# Finding a hidden tilt from etch rates

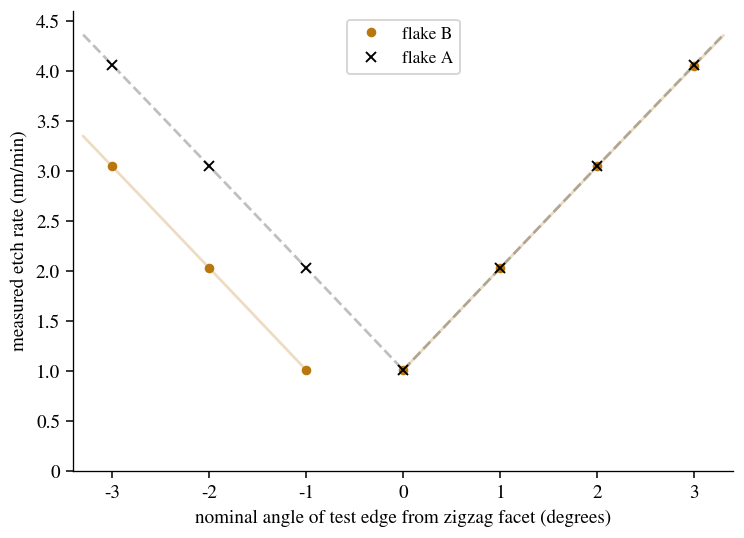

The points are model readings for wet-etched WSe₂ flakes. The rate law is mirror-symmetric about the zigzag facet, with a sharp minimum there. Any tilt is common to all test edges of a flake.

**1. Which half of the figure distinguishes the flakes?**

The left. At positive angles the crosses sit on the orange dots, so those data alone cannot separate a tilted flake from one with a faster facet.

**2. How large is flake B's tilt?**

Find its two lowest dots. They are equally high, so mirror symmetry puts the true facet midway between them, half a degree from nominal zero. Flake A is symmetric about zero and has no tilt.

**3. What is flake B's true facet rate?**

Each flank climbs about 1.0 nm/min per degree. From the level of the two lowest dots, follow the flanks down for the missing half degree: they meet near 0.5 nm/min. Flake A's facet really etches about twice as fast.

**4. Which result survives if the real minimum is rounded?**

The tilt, since it needs only symmetry. The rate relied on straight flanks continuing through the gap in the orange line; a rounded bottom would lie above their meeting point. A test edge at nominal −0.5° would measure it directly.